# Letter on the largest disorientation angle

Dear Ingrid,

A pair of grains of the same crystal can be described by several rotations, because symmetry allows several equivalent choices of crystal axes. The smallest angle among these rotations is the disorientation angle. Five problems lead to the largest value it can take in your trigonal oxide film.

**Conventions.** Rotations are active. A rotation by $\varphi$ about the unit vector $\mathbf n$, with $0\le\varphi\le\pi$, is written as the unit quaternion
$$q=(q_0,\mathbf q)=\left(\cos\tfrac{\varphi}{2},\ \mathbf n\sin\tfrac{\varphi}{2}\right).$$
Both $q$ and $-q$ stand for the same rotation, so a quaternion with scalar part $s$ has the angle $\varphi=2\arccos|s|$. The Rodrigues vector is $\mathbf r=\mathbf q/q_0=\mathbf n\tan(\varphi/2)$, defined for $\varphi<\pi$. Products follow
$$(a,\mathbf a)(b,\mathbf b)=(ab-\mathbf a\cdot\mathbf b,\ a\mathbf b+b\mathbf a+\mathbf a\times\mathbf b).$$

## Problem 1: Which rotations are equivalent?

The rotation $R$ carries the crystal axes of grain A into those of grain B. Both grains have the point group $P$. Find all rotations that describe the same pair.

**Solution.** Let $S_1$ and $S_2$ be elements of $P$, referred to the axes of A. An equivalent choice of axes in A is obtained by applying $S_1$ to the old axes. In B the symmetry element corresponding to $S_2$ is $RS_2R^{-1}$, so an equivalent choice there is obtained by applying $RS_2R^{-1}R=RS_2$ to the old axes of A. The operation from the new axes of A to the new axes of B is therefore
$$R'=RS_2S_1^{-1}.$$

The product $S_2S_1^{-1}$ is again an element of $P$. Since $R$ and $R'$ are both rotations, this product must be a proper rotation. It may come from two improper elements, but it still lies in the subgroup $G$ of proper rotations of $P$. Conversely, $S_1=E$ lets $S_2$ run through all of $G$. The equivalent rotations are thus
$$RS^{-1},\qquad S\in G.$$

Writing $R'$ in components along the new axes changes the components of its rotation axis and leaves its angle unchanged. The disorientation angle is the smallest angle in this set.

## Problem 2: The plane that belongs to a symmetry rotation

Let $S$ be a rotation by $\omega$ about $\mathbf m$, with $0<\omega\le\pi$. When does $R$ have an angle no larger than that of any equivalent rotation?

**Solution.** The product rule gives the scalar part of $RS^{-1}$:
$$s(S)=q_0\cos\tfrac{\omega}{2}+\mathbf q\cdot\mathbf m\,\sin\tfrac{\omega}{2}.$$
A smaller angle means a larger $|s|$, so the condition is $|q_0|\ge|s(S)|$ for every $S$. For $q_0>0$, division by $q_0$ gives
$$-1\le\cos\tfrac{\omega}{2}+\mathbf r\cdot\mathbf m\,\sin\tfrac{\omega}{2}\le1.$$

The right-hand inequality becomes
$$\mathbf r\cdot\mathbf m\le\frac{1-\cos(\omega/2)}{\sin(\omega/2)}=\tan\frac{\omega}{4}.$$
The left-hand one becomes $\mathbf r\cdot\mathbf m\ge-\cot(\omega/4)$. The group also contains $S^{-1}$, whose axis is $-\mathbf m$, and this element demands $\mathbf r\cdot\mathbf m\ge-\tan(\omega/4)$. Because $\omega/4\le\pi/4$, the tangent does not exceed the cotangent, and the left-hand inequality adds nothing. The fundamental zone is
$$|\mathbf r\cdot\mathbf m|\le\tan\frac{\omega}{4}\quad\text{for every rotation }(\mathbf m,\omega)\neq E\text{ in }G.$$

It remains to deal with $q_0=0$, where $\mathbf r$ is undefined. If every equivalent rotation had a vanishing scalar part, $\mathbf q$ would be perpendicular to every symmetry axis. When the axes span space, this would force $\mathbf q=0$, which contradicts $|q|=1$. For such groups each set of equivalent rotations has a member in the zone, and the largest disorientation angle belongs to the point of the zone farthest from the origin.

## Problem 3: A trial run on the cubic group

Find the zone and its farthest point for the rotation group $O$ of the cube.

**Solution.** Set $a=\tan(\pi/8)=\sqrt2-1$, which satisfies $a^2=1-2a$. With coordinates along the fourfold axes, the quarter-turns give
$$|x|\le a,\quad |y|\le a,\quad |z|\le a.$$
The threefold rotations about the body diagonals have $\tan(\omega/4)=1/\sqrt3$ and give
$$|x|+|y|+|z|\le1.$$
The half-turns about the cube axes require $|x|\le1$ and its counterparts. Those about the face diagonals require $|x|+|y|\le\sqrt2$ and its counterparts. Both kinds follow from the quarter-turn conditions, since $a<1$ and $2a<\sqrt2$. Since $3a>1$, the threefold planes cut off the corners of the cube, and the zone is a truncated cube.

Permutations and sign changes of the coordinates map the zone onto itself, so take $x\ge y\ge z\ge0$. Then
$$|\mathbf r|^2=x(x-y)+(x+y)(y-z)+(x+y+z)z\le a(x-y)+2a(y-z)+z.$$
The right-hand side is $\mathbf r\cdot\mathbf b$ with
$$\mathbf b=(a,a,1-2a)=(\sqrt2-1,\ \sqrt2-1,\ 3-2\sqrt2).$$
The Cauchy–Schwarz inequality gives $|\mathbf r|^2\le|\mathbf r||\mathbf b|$, hence $|\mathbf r|\le|\mathbf b|$. The point $\mathbf b$ lies in the zone, because its third component $a^2$ is between 0 and $a$ and its components add up to 1. The bound is therefore reached.

From $|\mathbf r|=\tan(\varphi/2)$ one has
$$\cos\varphi=\frac{1-|\mathbf r|^2}{1+|\mathbf r|^2},$$
and $|\mathbf b|^2=2a^2+a^4$ leads to
$$\cos\varphi_{\max}=\frac{2\sqrt2-1}{4}.$$
For cubic crystals whose proper rotations form the group $O$, $\varphi_{\max}$ is 62.80°.

## Problem 4: The trigonal zone

The group $D_3$ has a threefold axis along $z$ and three twofold axes in the $xy$ plane, one of them along $x$. Find its zone and $\varphi_{\max}$.

**Solution.** The threefold rotations have $\omega=2\pi/3$ and give two horizontal faces:
$$|z|\le\tan\frac{\pi}{6}=\frac1{\sqrt3}.$$
The half-turns have $\omega=\pi$ and $\tan(\omega/4)=1$. Their axes point along six directions $\mathbf u_k=(\cos\frac{k\pi}{3},\sin\frac{k\pi}{3},0)$, with $k=0,\dots,5$, and give
$$\mathbf r\cdot\mathbf u_k\le1.$$
The zone is a regular hexagonal prism.

Let $\rho$ be the distance from the $z$ axis. The horizontal part of $\mathbf r$ makes an angle $\beta\le\pi/6$ with the nearest $\mathbf u_k$. From $\rho\cos\beta\le1$ follows $\rho\le1/\cos(\pi/6)=2/\sqrt3$. Therefore
$$|\mathbf r|^2=\rho^2+z^2\le\frac43+\frac13=\frac53.$$
Equality holds at the twelve corners, one of which is $(1,\,1/\sqrt3,\,1/\sqrt3)$. The angle follows from
$$\cos\varphi_{\max}=\frac{1-5/3}{1+5/3}=-\frac14.$$

The volume of the zone provides a check on its faces. The invariant measure of rotations, normalised to 1, is $d^3r/[\pi^2(1+r^2)^2]$. Multiplication by a group element preserves it, and the six images of the zone fill the space of rotations while overlapping on boundaries only. The prism must therefore contain one sixth of all rotations:
$$\frac1{\pi^2}\int_{\text{prism}}\frac{d^3r}{(1+r^2)^2}=\frac16.$$
Numerical integration over the prism confirms this value.

## Problem 5: Your corundum-type oxide film

Treat the film as a model polycrystal of a trigonal, corundum-type oxide, with the assumed point group $D_{3d}$ in every grain.

(a) What is the largest possible disorientation angle, and about which axis does it occur?

(b) Suppose your map lists a boundary as a rotation by 140°. Its axis is tilted by 50° from the threefold axis $c$, and its projection on the basal plane lies 20° from the twofold axis $x$, turned towards $\mathbf u_1$. What is the disorientation angle?

(c) What is the disorientation angle of a half-turn about $c$?

**Solution (a).** The proper rotations of $D_{3d}$ form $D_3$. By Problem 1 the inversion adds no further equivalent rotations, so the prism of Problem 4 applies:
$$\varphi_{\max}=\arccos\left(-\tfrac14\right),$$
which is 104.48°. The axis points to a corner of the prism. Its angle with $c$ is $\arccos(1/\sqrt5)$, or 63.4°, and its basal projection lies midway between two neighbouring directions $\mathbf u_k$.

At the corner given above, the quaternion is
$$q=\sqrt{\tfrac38}\left(1;\ 1,\ \tfrac1{\sqrt3},\ \tfrac1{\sqrt3}\right).$$
Four of the six equivalent rotations have $|s|=\sqrt{3/8}$ and share the angle $\varphi_{\max}$. The other two have $s=0$ and are half-turns.

**Solution (b).** Insert the quaternion of the listed rotation into the formula for $s(S)$ from Problem 2. Here $C_3^{\pm}$ are the rotations by $\pm2\pi/3$ about $c$, and $C_2(k)$ is the half-turn about $\mathbf u_k$.

| $S$ | $s(S)$ in components | $\lvert s\rvert$ | angle in degrees |
|---|---|---|---|
| $E$ | $q_0$ | 0.342 | 140 |
| $C_3^+$ | $\frac12q_0+\frac{\sqrt3}{2}q_z$ | 0.694 | 92.1 |
| $C_3^-$ | $\frac12q_0-\frac{\sqrt3}{2}q_z$ | 0.352 | 139 |
| $C_2(0)$ | $q_x$ | 0.676 | 94.9 |
| $C_2(1)$ | $\frac12q_x+\frac{\sqrt3}{2}q_y$ | 0.551 | 113 |
| $C_2(2)$ | $-\frac12q_x+\frac{\sqrt3}{2}q_y$ | 0.125 | 166 |

The largest $|s|$ belongs to $C_3^+$. The disorientation angle is 92.1°, below the bound from (a). The listed angle lies above that bound, which by itself shows that the entry had not been reduced by the full group $D_3$.

**Solution (c).** The half-turn about $c$ has $q=(0;0,0,1)$. The elements $C_3^\pm$ give $|s|=\sqrt3/2$, and the other four give $s=0$. The disorientation angle is $2\arccos(\sqrt3/2)=\pi/3$. Its Rodrigues vector has length $1/\sqrt3$ and ends at the centre of a horizontal face of the prism.

The bound from (a) can be seen by turning the crystal about a fixed axis and plotting the disorientation angle under $D_3$ against the rotation angle. The three axes are $c$, the axis listed in (b), tilted by 50° from $c$ with its projection 20° from $x$, and the axis to a prism corner, tilted by 63.4° with its projection midway between $\mathbf u_0$ and $\mathbf u_1$. Of the three curves only the one for the corner axis reaches $\varphi_{\max}$, and it does so at a rotation angle of 104.48°, beyond which an equivalent rotation has the smaller angle.

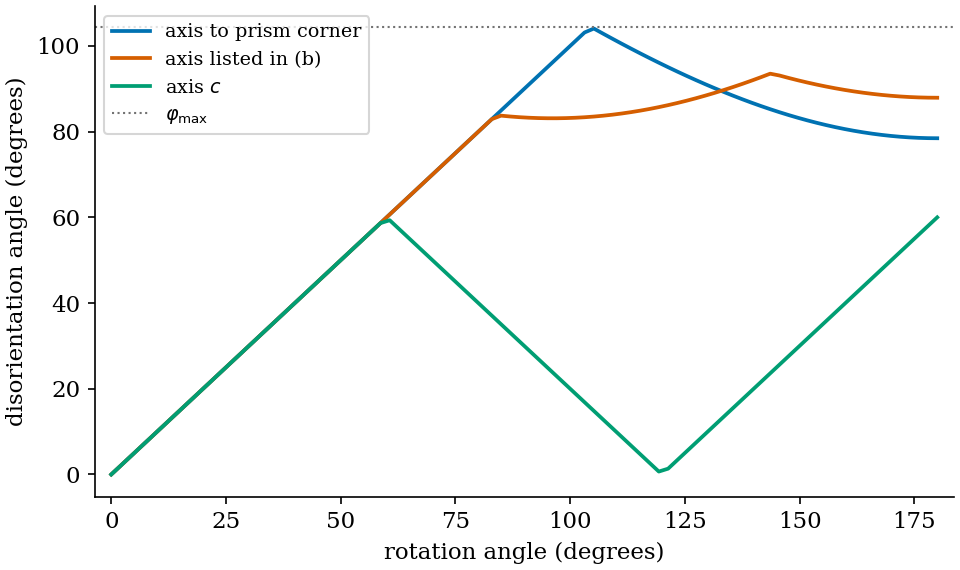

The bound in (a) depends on the twofold axes. If your software reduces the data with the threefold axis alone, the zone is the slab $|z|\le1/\sqrt3$, which has no farthest point. A half-turn about an axis perpendicular to $c$ then has $q_0=q_z=0$, so all three scalar parts vanish and its angle stays at $\pi$. With $D_3$ selected, every reduced angle in the map must lie at or below 104.48°.

Yours,
Tomas